# Relaxation time of target poisoning and cleaning

A Zr target is sputtered by singly charged argon ions while oxygen is admitted in pulses. Oxygen binds to the target surface during a pulse, and the ions remove it. At fixed oxygen flux and fixed ion flux the covered fraction $\theta$ relaxes exponentially:

$$\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)\,e^{-t/\tau},\qquad \tau=\frac{N_s}{2\alpha F+jY_c},\qquad \theta_\infty=\frac{2\alpha F}{2\alpha F+jY_c}.$$

With the oxygen shut off, the coverage decays as $\theta_0e^{-t/\tau_c}$ with the cleaning time constant

$$\tau_c=\frac{N_s}{jY_c}.$$

This is the time in which the coverage falls to $1/e$ of its starting value.

## Conventions

- $N_s$ is the number of reaction sites per unit area. One site holds one oxygen atom.
- $\theta$ is the fraction of sites that are filled, and $\theta_0$ is its value at $t=0$.
- $F$ is the flux of O₂ **molecules** onto the target. Each molecule carries two atoms, hence the factor 2.
- $\alpha$ is the probability that a molecule striking the bare metal reacts and leaves both atoms there.
- $j$ is the ion flux, in ions per unit area and time.
- $Y_c$ is the mean number of **oxygen atoms** removed per ion from a fully covered surface.

Two rates per site shorten the algebra:

$$a=\frac{2\alpha F}{N_s},\qquad b=\frac{jY_c}{N_s},\qquad\text{so that}\qquad \tau=\frac1{a+b},\quad \tau_c=\frac1b,\quad \theta_\infty=\frac a{a+b}.$$

**Counting in oxide units.** Suppose that the filled layer is counted in ZrO₂ units, with $N_u=N_s/2$ units per area and $Y_u=Y_c/2$ units' worth of oxygen removed per ion. Substitution gives

$$\tau=\frac{2N_u}{2\alpha F+2jY_u}=\frac{N_u}{\alpha F+jY_u}.$$

The factor 2 in front of $\alpha F$ therefore belongs to the count in atoms. Sites and yield must be counted in the same unit.

## Route 1: balance of oxygen on the surface

Take a unit area of target and count the oxygen atoms bound to it. Their number is $N_s\theta$.

**Gain.** Molecules strike the bare fraction at the rate $F(1-\theta)$. A fraction $\alpha$ of them reacts, and each reaction binds two atoms. The gain is $2\alpha F(1-\theta)$.

**Loss.** Ions strike the filled fraction at the rate $j\theta$, and each removes $Y_c$ oxygen atoms on average. The loss is $jY_c\theta$.

Conservation of oxygen gives

$$N_s\frac{d\theta}{dt}=2\alpha F(1-\theta)-jY_c\theta .$$

Division by $N_s$ and collection of the terms in $\theta$ give

$$\frac{d\theta}{dt}+(a+b)\,\theta=a .$$

Since $F$ and $j$ are fixed, $a$ and $b$ are constants. Multiply by the integrating factor $e^{(a+b)t}$. The left side becomes the derivative of a product:

$$\frac{d}{dt}\left[\theta\,e^{(a+b)t}\right]=a\,e^{(a+b)t}.$$

Integrate from 0 to $t$:

$$\theta(t)\,e^{(a+b)t}-\theta_0=\frac a{a+b}\left[e^{(a+b)t}-1\right].$$

Multiply by $e^{-(a+b)t}$ and group the terms:

$$\theta(t)=\frac a{a+b}+\left(\theta_0-\frac a{a+b}\right)e^{-(a+b)t}.$$

The constant term is $\theta_\infty$, and the decay rate is

$$a+b=\frac{2\alpha F+jY_c}{N_s}=\frac1\tau .$$

For $F=0$ we have $a=0$, so the solution reduces to $\theta_0e^{-bt}$ with $1/b=N_s/(jY_c)=\tau_c$. This completes the first derivation.

## Route 2: the last event at a single site

The second route follows one site and asks what happened to it last. It needs no differential equation for the coverage.

**Events at a site.** Consider a patch of area $A$ with $M=N_sA$ sites. Molecules and ions arrive as independent Poisson processes with the rates $FA$ and $jA$.

- A molecule is split with probability $\alpha$. Its two atoms are then offered to two different sites. An atom offered to a vacant site binds; an atom offered to a filled site returns to the gas.
- An ion selects a set of different sites, $Y_c$ of them on average. Each selected site is vacant afterwards, whether or not it held oxygen before.

The selections are independent of the present occupation and of earlier selections, and no site is preferred. A given site is then among the two chosen by a split molecule with probability $2/M$, and among those selected by an ion with probability $Y_c/M$.

Random thinning of a Poisson process gives another Poisson process. The site therefore sees filling events at the rate

$$FA\cdot\alpha\cdot\frac2M=\frac{2\alpha F}{N_s}=a$$

and emptying events at the rate

$$jA\cdot\frac{Y_c}M=\frac{jY_c}{N_s}=b .$$

The two streams are independent. Together they form a Poisson process of rate $a+b$, so the probability of no event during a time $u$ is $e^{-(a+b)u}$.

**Each event erases the past.** After a filling event the site is filled, whatever its state was before. After an emptying event it is vacant, whatever its state was before. The state at time $t$ is thus fixed by the last event before $t$. The site is filled at $t$ in two mutually exclusive cases:

1. No event occurred between 0 and $t$, and the site was filled at the start. The probability is $\theta_0e^{-(a+b)t}$.
2. The last event was a filling event. Let it lie between $u$ and $u+du$ before the time $t$. The probability of a filling event in that interval is $a\,du$, and the probability that nothing followed is $e^{-(a+b)u}$.

The sum of both cases, with $u$ running from 0 to $t$, is

$$\theta(t)=\theta_0e^{-(a+b)t}+\int_0^t a\,e^{-(a+b)u}\,du
=\theta_0e^{-(a+b)t}+\frac a{a+b}\left[1-e^{-(a+b)t}\right].$$

No site is preferred by the events, and the average of the initial occupation over the patch is $\theta_0$. The average over all sites therefore gives the same expression for the expected coverage. It is the result of Route 1, with $\tau=1/(a+b)$. With the gas off, $a=0$, the second case disappears, and $\theta_0e^{-bt}$ remains. This completes the second derivation.

**Why the rates add.** The factor $e^{-t/\tau}$ is the probability that a site still keeps its initial state untouched by any event. Filling and emptying events both end that memory, so both rates enter $1/\tau$, even while the target is being poisoned.

### Do the two atoms of a molecule disturb the result?

The two atoms of a molecule arrive together, so neighbouring sites need not be independent. A patch with $M=2$ shows what this changes. A split molecule offers an atom to both sites, at the rate $a$. Let each ion event select one site, at the rate $b$ per site. Let $p_0,p_1,p_2$ be the probabilities of zero, one and two filled sites. In the steady state the flows into and out of the empty and the full patch balance:

$$a\,p_0=b\,p_1,\qquad a\,(p_0+p_1)=2b\,p_2 .$$

With $p_0+p_1+p_2=1$ the solution is

$$p_0=\frac{2b^2}{(a+b)(a+2b)},\qquad p_1=\frac{2ab}{(a+b)(a+2b)},\qquad p_2=\frac{a}{a+2b}.$$

The probability that both sites are filled exceeds the product of the single-site probabilities:

$$p_2-\theta_\infty^2=\frac{ab^2}{(a+2b)(a+b)^2}>0 .$$

The sites are correlated. The expected coverage is nevertheless

$$\frac{p_1}2+p_2=\frac a{a+b}=\theta_\infty ,$$

because the expected coverage is the mean of the single-site probabilities, and these do not contain the correlation.

## What each route assumes

**Both routes** take $N_s$, $\alpha$, $Y_c$, $F$ and $j$ as constant during the interval considered. Oxygen is held in one layer of sites. It enters that layer from the gas and leaves it by sputtering; implantation, diffusion into the target and redeposition are excluded.

**Route 1** assumes that the coverage is a smooth quantity and that the mean gain and loss are proportional to $1-\theta$ and $\theta$. It needs no statement about the statistics of arrival or about the arrangement of filled sites, provided that these two rate laws hold.

**Route 2** assumes Poisson arrivals and selections that ignore the present occupation. From these premises it derives the linear rate laws instead of postulating them: a split molecule binds $2(1-\theta)$ atoms on average, and an ion removes $Y_c\theta$. It gives the expected coverage for a patch of any size that can accommodate the selections.

A process that needs two vacant neighbouring sites before a molecule can react violates the premises of Route 2. If the filled sites are also uncorrelated, its gain is proportional to $(1-\theta)^2$, which violates the rate law of Route 1 as well.

## Poisoning against cleaning

Dividing the two time constants gives

$$\frac{\tau}{\tau_c}=\frac b{a+b}=1-\theta_\infty .$$

For $F>0$ this ratio is below 1: at the same ion flux, the approach to the poisoned state has the shorter time constant. The closer $\theta_\infty$ is to 1, the larger is the asymmetry.

Cleaning from $\theta_0$ to a chosen residual coverage $\theta_f<\theta_0$ takes

$$t_f=\tau_c\ln\frac{\theta_0}{\theta_f}.$$

The time grows without bound as $\theta_f\to0$. A cleaning time therefore has to be quoted together with its end point.

## Worked example: a train of oxygen pulses

Consider a model Zr target under square pulses. The oxygen flux is $F$ for a time $t_1$ and zero for a time $t_2$, and the ion flux stays constant throughout.

| Quantity | Value | Status |
|---|---|---|
| O₂ partial pressure during the pulse, $p$ | 0.01 Pa | given |
| gas temperature, $T$ | 300 K | given |
| mass of O₂, $m$ | 32.0 amu | given |
| ion current density, $J$ | 10 mA cm⁻² | given |
| pulse duration, $t_1$ | 50 ms | given |
| pause, $t_2$ | 150 ms | given |
| site density, $N_s$ | 1.5 × 10¹⁵ cm⁻² | assumed |
| reaction probability, $\alpha$ | 0.5 | assumed |
| oxygen yield, $Y_c$ | 0.2 | assumed |

**Fluxes.** For an ideal gas in thermal equilibrium the Hertz–Knudsen formula gives

$$F=\frac p{\sqrt{2\pi mk_BT}},$$

which is 2.69 × 10¹⁶ cm⁻² s⁻¹. With $e$ the elementary charge, singly charged ions give $j=J/e$, which is 6.24 × 10¹⁶ cm⁻² s⁻¹.

**Time constants.** The formulas above give $\tau=$ 38.1 ms during the pulse and $\tau_c=$ 120 ms during the pause. A pulse of unlimited length would lead to $\theta_\infty=$ 0.683.

**Repeating cycle.** Let $\theta_+$ be the coverage at the end of a pulse and $\theta_-$ the coverage at the end of a pause. In a repeating cycle,

$$\theta_+=\theta_\infty+(\theta_--\theta_\infty)e^{-t_1/\tau},\qquad \theta_-=\theta_+e^{-t_2/\tau_c}.$$

Elimination of $\theta_-$ gives

$$\theta_+=\theta_\infty\,\frac{1-e^{-t_1/\tau}}{1-e^{-t_1/\tau-t_2/\tau_c}} .$$

The coverage swings between $\theta_-=$ 0.155 and $\theta_+=$ 0.541. The fraction in the formula is below 1 for a finite pulse and a finite pause, so $\theta_+$ stays below $\theta_\infty$.

**Mean coverage.** During the pulse $\theta=\theta_\infty-\tau\,d\theta/dt$, and during the pause $\theta=-\tau_c\,d\theta/dt$. Integration over both parts gives

$$\bar\theta=\frac{\theta_\infty t_1+(\tau_c-\tau)(\theta_+-\theta_-)}{t_1+t_2},$$

which is 0.329 here.

The plot below shows the coverage over one repeating cycle, with a pulse of 50 ms, a pause of 150 ms and all other parameters as in the table. The coverage rises towards $\theta_\infty$ during the pulse but is cut off below it, and it then decays more slowly during the pause, back to its starting value.

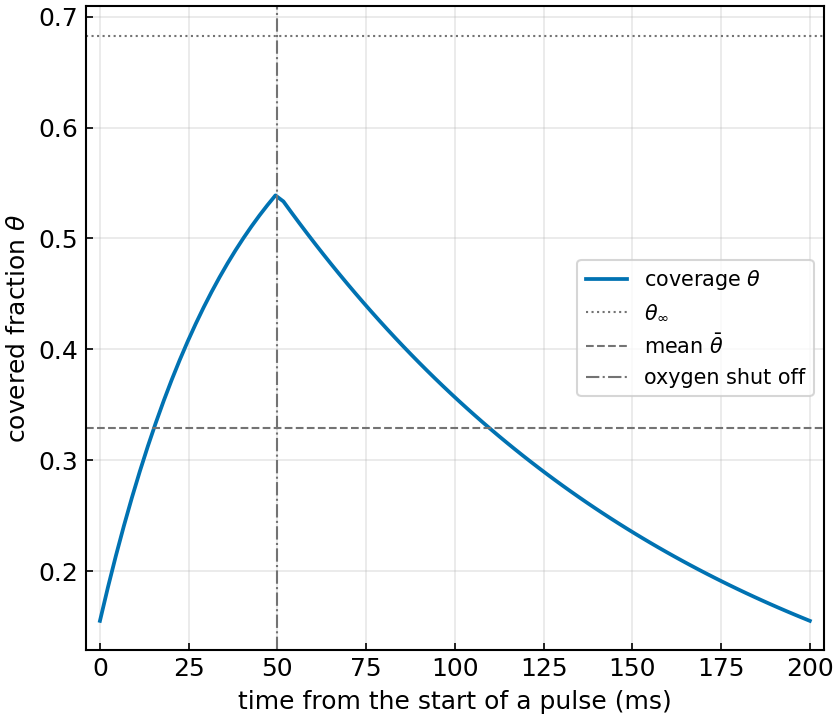

**Oxygen turnover.** The number of oxygen atoms sputtered per area and cycle is $jY_c\bar\theta(t_1+t_2)$. Since $jY_c(\tau_c-\tau)=N_s(1-b\tau)=N_s\theta_\infty$, it can be written as

$$n=\theta_\infty\left[jY_ct_1+N_s(\theta_+-\theta_-)\right],$$

or 8.21 × 10¹⁴ cm⁻². In a repeating cycle the target binds the same number during the pulse.

**Cleaning to a set point.** If the target first reaches $\theta_\infty$ and the oxygen is then shut off, a residual coverage of 0.05 is reached after 314 ms.

All these results belong to the model with the assumed parameters.

## Exercise: reading the parameters from two time constants

At the same $F$ and $j$, made-up readings on a second model target are $\tau=$ 25 ms with oxygen on and $\tau_c=$ 100 ms with oxygen off. Keep the assumed $N_s$ of the table. Find $\theta_\infty$, $Y_c$ and $\alpha$.

**Solution.** The ratio of the time constants gives $\theta_\infty=1-\tau/\tau_c=$ 0.750, with no knowledge of $N_s$. The cleaning constant gives $Y_c=N_s/(j\tau_c)=$ 0.240. The difference of the two rates isolates the filling rate:

$$\frac1\tau-\frac1{\tau_c}=\frac{2\alpha F}{N_s}\quad\Rightarrow\quad \alpha=\frac{N_s}{2F}\left(\frac1\tau-\frac1{\tau_c}\right),$$

which is 0.837. Both $Y_c$ and $\alpha$ scale with the assumed $N_s$; $\theta_\infty$ does not.